\section*{Correlated analysis errors in the blended leveller estimate}

\subsection*{Statement}

A leveller concentration is predicted from dosing and consumption and corrected by one noisy analysis per shift. The prediction error gains an independent increment of variance $q$ in each shift, and each analysis has error variance $r$. If the analysis errors of different shifts are uncorrelated, the steady minimum-variance gain and the variance after correction are
\begin{equation}
K_0=\frac{\sqrt{q^2+4qr}-q}{2r},\qquad P_0=K_0r .
\label{eq:base}
\end{equation}

The assumption examined here is the absence of correlation between analysis errors. Let errors $n$ shifts apart have correlation $\rho^{n}$ instead, with $0\le\rho<1$. If the gain $K_0$ is kept, the variance after correction becomes
\begin{equation}
P=K_0r\left[1+\frac{2(1-K_0)\rho}{(2-K_0)\bigl(1-(1-K_0)\rho\bigr)}\right],
\label{eq:full}
\end{equation}
and its first correction is
\begin{equation}
\frac{P-P_0}{P_0}=\frac{2(1-K_0)}{2-K_0}\,\rho+O(\rho^2).
\label{eq:first}
\end{equation}
The same first correction applies to the smallest variance that any linear blend of past analyses can reach. Retuning therefore lowers the variance by no more than $O(\rho^2)$. The best constant gain itself moves to
\begin{equation}
K_*=K_0-\frac{K_0(1-K_0)(K_0^2-4K_0+2)}{2-K_0}\,\rho+O(\rho^2).
\label{eq:gain}
\end{equation}

In the model bath evaluated below, with an assumed correlation of 0.2 between successive shifts, the first correction raises the variance by 16.1\%. Equation \eqref{eq:full} gives a rise of 18.6\%.

\subsection*{Conventions and premises}

Let $x_k$ be the true leveller concentration at the analysis in shift $k$, and $\hat x_k$ the estimate after correction. The predicted change since the previous analysis is $u_k$, which contains dosing, consumption and drag-out. The true change differs from it by a random amount:
\begin{equation}
x_k=x_{k-1}+u_k-w_k,\qquad y_k=x_k+v_k .
\label{eq:model}
\end{equation}
Here $y_k$ is the analysis result. The increments $w_k$ have zero mean and variance $q>0$, and are uncorrelated with one another and with all analysis errors. The errors $v_k$ have zero mean and variance $r>0$. The prediction and its correction are
\begin{equation}
m_k=\hat x_{k-1}+u_k,\qquad \hat x_k=m_k+K(y_k-m_k),\qquad 0<K<1 .
\label{eq:blend}
\end{equation}
Errors are counted as estimate minus truth, so $e_k=\hat x_k-x_k$. Substituting \eqref{eq:model} into \eqref{eq:blend} gives
\begin{equation}
e_k=(1-K)(e_{k-1}+w_k)+Kv_k .
\label{eq:error}
\end{equation}
The known change $u_k$ has cancelled. The dosing rule therefore does not enter the error, even when the dose depends on earlier estimates. Since $0<1-K<1$, the influence of the starting error dies out, and the steady variance $P=\langle e_k^2\rangle$ exists.

\subsection*{Where the assumption enters}

Square \eqref{eq:error} and average. The increment $w_k$ is uncorrelated with $e_{k-1}$ and $v_k$, which leaves
\begin{equation}
P=(1-K)^2(P+q)+K^2r+2(1-K)K\langle e_{k-1}v_k\rangle .
\label{eq:balance}
\end{equation}
The last term is the point of entry. The old estimate error $e_{k-1}$ contains the old analysis errors $v_{k-1},v_{k-2},\dots$. If these are uncorrelated with $v_k$, the average vanishes. If they are positively correlated with it, the new analysis tends to repeat the error that the estimate already carries, and the average is positive.

With the last term set to zero, $1-(1-K)^2=K(2-K)$ gives
\begin{equation}
P(K,0)=\frac{(1-K)^2q+K^2r}{K(2-K)},\qquad
\frac{\partial P(K,0)}{\partial K}=\frac{2[rK^2-q(1-K)]}{K^2(2-K)^2}.
\label{eq:white}
\end{equation}
The bracket equals $-q$ at $K=0$ and $r$ at $K=1$, and it increases between them. It has one zero in this interval, fixed by
\begin{equation}
rK_0^2=q(1-K_0),
\label{eq:root}
\end{equation}
whose positive root is $K_0$ in \eqref{eq:base}. The derivative changes from negative to positive there, so the root is the minimum. Inserting $q=rK_0^2/(1-K_0)$ into the numerator of $P(K_0,0)$ gives
\begin{equation}
(1-K_0)rK_0^2+K_0^2r=K_0^2(2-K_0)r,
\end{equation}
and division by $K_0(2-K_0)$ gives $P_0=K_0r$.

\subsection*{Proof of the corrected variance}

Now let $\langle v_kv_{k+n}\rangle=r\rho^{|n|}$. This correlation is produced by $v_k=\rho v_{k-1}+\xi_k$, where $\xi_k$ has variance $(1-\rho^2)r$ and is uncorrelated with everything earlier. Let $D=\langle e_kv_k\rangle$. Because $\xi_k$ is uncorrelated with $e_{k-1}$,
\begin{equation}
\langle e_{k-1}v_k\rangle=\rho D .
\end{equation}
Multiplying \eqref{eq:error} by $v_k$ and averaging gives a second relation:
\begin{equation}
D=(1-K)\rho D+Kr,\qquad D=\frac{Kr}{1-(1-K)\rho}.
\end{equation}
Putting $\rho D$ into \eqref{eq:balance} and solving for $P$ yields, for any constant gain between 0 and 1,
\begin{equation}
P(K,\rho)=\frac{(1-K)^2q+K^2r}{K(2-K)}
+\frac{2(1-K)K\rho\,r}{(2-K)\bigl(1-(1-K)\rho\bigr)}.
\label{eq:general}
\end{equation}
At $K=K_0$ the first fraction is $K_0r$. Taking this factor out gives \eqref{eq:full}, and the term linear in $\rho$ gives \eqref{eq:first}.

The coefficient $2(1-K_0)/(2-K_0)$ decreases as $K_0$ increases. It tends to 1 for $K_0\to0$ and to 0 for $K_0\to1$. By \eqref{eq:root}, $q/r=K_0^2/(1-K_0)$ increases with $K_0$. A bath whose prediction drifts little between analyses compared with the analysis error thus has the larger relative correction. When the gain approaches 1, the estimate follows the latest analysis, and earlier errors lose their influence.

\subsection*{Proof of the first correction for the best linear blend}

The estimate can also be written as a weighted sum. An analysis made $j$ shifts ago, brought forward by the predicted changes, is
\begin{equation}
z_j=y_{k-j}+\sum_{l=k-j+1}^{k}u_l
=x_k+\sum_{l=k-j+1}^{k}w_l+v_{k-j}.
\end{equation}
Consider all estimates $\sum_jg_jz_j$ with $\sum_jg_j=1$ and finite $\sum_jj|g_j|$. The condition on the sum makes them unbiased whatever the value of $x_k$. Two brought-forward analyses of ages $i$ and $j$ share $\min(i,j)$ increments, so the error variance is
\begin{equation}
J(g,\rho)=\sum_{i,j\ge0}g_iS_{ij}g_j,\qquad
S_{ij}=q\min(i,j)+r\rho^{|i-j|},
\label{eq:quadratic}
\end{equation}
with $\rho^0=1$ also at $\rho=0$. Repeated use of \eqref{eq:blend} with gain $K_0$ gives the weights $g^0_j=K_0(1-K_0)^j$.

First take $\rho=0$. The sum over the weights is
\begin{equation}
\sum_{j\ge0}\min(i,j)g^0_j=\sum_{m=1}^{i}\sum_{j\ge m}g^0_j
=\sum_{m=1}^{i}(1-K_0)^m
=\frac{1-K_0}{K_0}\bigl[1-(1-K_0)^i\bigr].
\end{equation}
By \eqref{eq:root}, $q(1-K_0)/K_0=rK_0$. Hence
\begin{equation}
\sum_jS_{ij}g^0_j=rK_0\bigl[1-(1-K_0)^i\bigr]+rK_0(1-K_0)^i=rK_0
\label{eq:constant}
\end{equation}
for every age $i$. Let another admissible set of weights be $g^0+h$, with $\sum_jh_j=0$. The term linear in $h$ is then $2rK_0\sum_ih_i=0$, while the quadratic term is at least $r\sum_ih_i^2$. The recursive blend is therefore the best of all these linear blends at $\rho=0$.

For $\rho>0$, write $B_{ij}=\rho^{|i-j|}$ for $i\ne j$ and $B_{ii}=0$. Each row sum of $B$ is at most $\eta=\frac{2\rho}{1-\rho}$. As $B$ is symmetric, it lengthens no vector by more than the factor $\eta$. For $\eta<1$,
\begin{equation}
J(g^0+h,\rho)-J(g^0,\rho)\ge
-2r\eta\,|h|\,|g^0|+r(1-\eta)|h|^2
\ge-\frac{r\eta^2|g^0|^2}{1-\eta},
\end{equation}
where $|g^0|^2=K_0/(2-K_0)$. The last step completes the square in $|h|$. Since $\eta$ is proportional to $\rho$ at leading order, the best linear blend can lower the variance by no more than $O(\rho^2)$. The linear term is the one obtained with the old weights:
\begin{equation}
2r\rho\sum_{j\ge0}g^0_jg^0_{j+1}
=\frac{2(1-K_0)K_0^2\,r\rho}{1-(1-K_0)^2}
=\frac{2K_0(1-K_0)}{2-K_0}\,r\rho .
\end{equation}
This agrees with \eqref{eq:first} and proves that the smallest variance reachable by these linear blends has the same first correction.

\subsection*{Proof of the gain shift}

The best constant gain satisfies $\partial P/\partial K=0$. Expanding this condition about $K_0$ and $\rho=0$ gives
\begin{equation}
K_*-K_0=-\rho\,
\frac{\partial^2P/\partial K\,\partial\rho}{\partial^2P/\partial K^2}+O(\rho^2),
\end{equation}
with both derivatives taken at $(K_0,0)$. From \eqref{eq:general} and \eqref{eq:root} they are
\begin{equation}
\frac{\partial^2P}{\partial K\,\partial\rho}
=\frac{2r(K_0^2-4K_0+2)}{(2-K_0)^2},\qquad
\frac{\partial^2P}{\partial K^2}
=\frac{2r}{K_0(1-K_0)(2-K_0)} .
\end{equation}
Their ratio gives \eqref{eq:gain}. Between 0 and 1 the polynomial $K_0^2-4K_0+2$ vanishes at $K_0=$ 0.586, which by \eqref{eq:root} corresponds to $q/r=$ 0.828. Below this ratio, a small positive correlation lowers the best gain. Above it, the best gain rises.

Moving from $K_0$ to $K_*$ saves, at leading order, the fraction
\begin{equation}
\frac{P(K_0,\rho)-P(K_*,\rho)}{P_0}
=\frac{(1-K_0)(K_0^2-4K_0+2)^2}{(2-K_0)^3}\,\rho^2+O(\rho^3)
\label{eq:saving}
\end{equation}
of the original variance. It follows from half the squared mixed derivative divided by the second derivative in $K$. The saving is of second order, as the bound for general linear blends requires.

\subsection*{Size for leveller analyses once per shift}

Take a model copper plating bath and express all concentrations as percentages of the leveller target. The prediction is assumed to gain an error of standard deviation 2\% per shift, and an analysis is assumed to have a standard deviation of 5\%. Squaring these gives $q$ and $r$, with $q/r=$ 0.160. Equation \eqref{eq:base} then gives a gain of 0.328 and a standard deviation after correction of 2.86\% of target.

With the assumed shift-to-shift correlation of 0.2, the results are as follows.
\begin{itemize}
\item The first correction \eqref{eq:first} adds 16.1\% to the variance.
\item The closed form \eqref{eq:full} adds 18.6\%. The standard deviation is then 3.12\% of target, while the uncorrected formula still reports 2.86\%.
\item The first-order gain shift \eqref{eq:gain} is −0.0210, which gives a gain of 0.307. Direct minimisation of \eqref{eq:general} gives 0.306.
\item The leading saving from this retuning, by \eqref{eq:saving}, is 0.364\% of the original variance.
\end{itemize}

The table repeats the comparison with assumed correlations of 0.1 and 0.4 as well. Each entry is the increase in variance relative to $K_0r$, in per cent. The last column uses the 60 most recent analyses. Minimising \eqref{eq:quadratic} over their weights, with sum 1, gives the variance $1/\sum_{i,j}(S^{-1})_{ij}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\rho$ & First correction & Gain $K_0$ kept & Best constant gain & Best linear blend\\
\hline
0.1 & 8.04 & 8.62 & 8.52 & 8.29\\
0.2 & 16.1 & 18.6 & 18.2 & 17.2\\
0.4 & 32.2 & 44.0 & 42.3 & 37.9\\
\hline
\end{tabular}
\end{center}

In this model, correlated analysis errors call first for a corrected variance and then for a corrected gain. The change in variance starts at order $\rho$, whereas the benefit of retuning starts at $\rho^2$. An error band for the estimate, set as a fixed multiple of the standard deviation, widens by the factor $\sqrt{P/P_0}$ when $P$ from \eqref{eq:full} replaces $P_0$. This factor is 1.09 for the assumed correlation of 0.2 and the gain $K_0$.

The shift-to-shift correlation $\rho$ is varied in the figure, which shows the increase in variance relative to $P_0$ with the standard deviations held at 2\% of target per shift for the prediction and 5\% for an analysis. All three curves leave the origin with the same slope, and the two full results then rise above the first correction. Retuning the constant gain recovers only a small part of the increase.

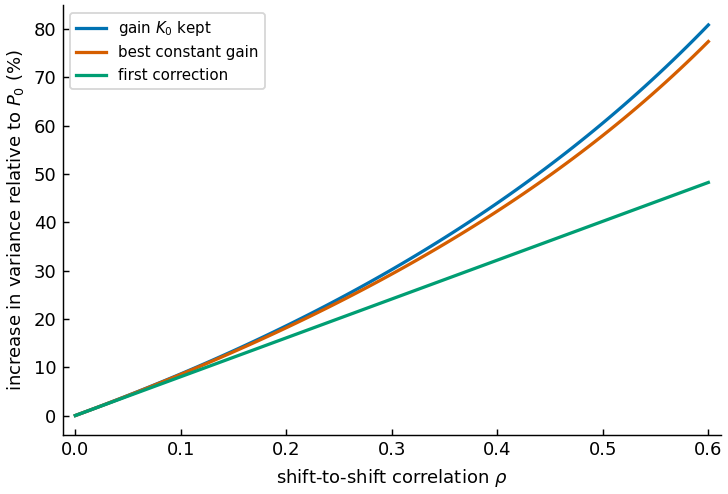

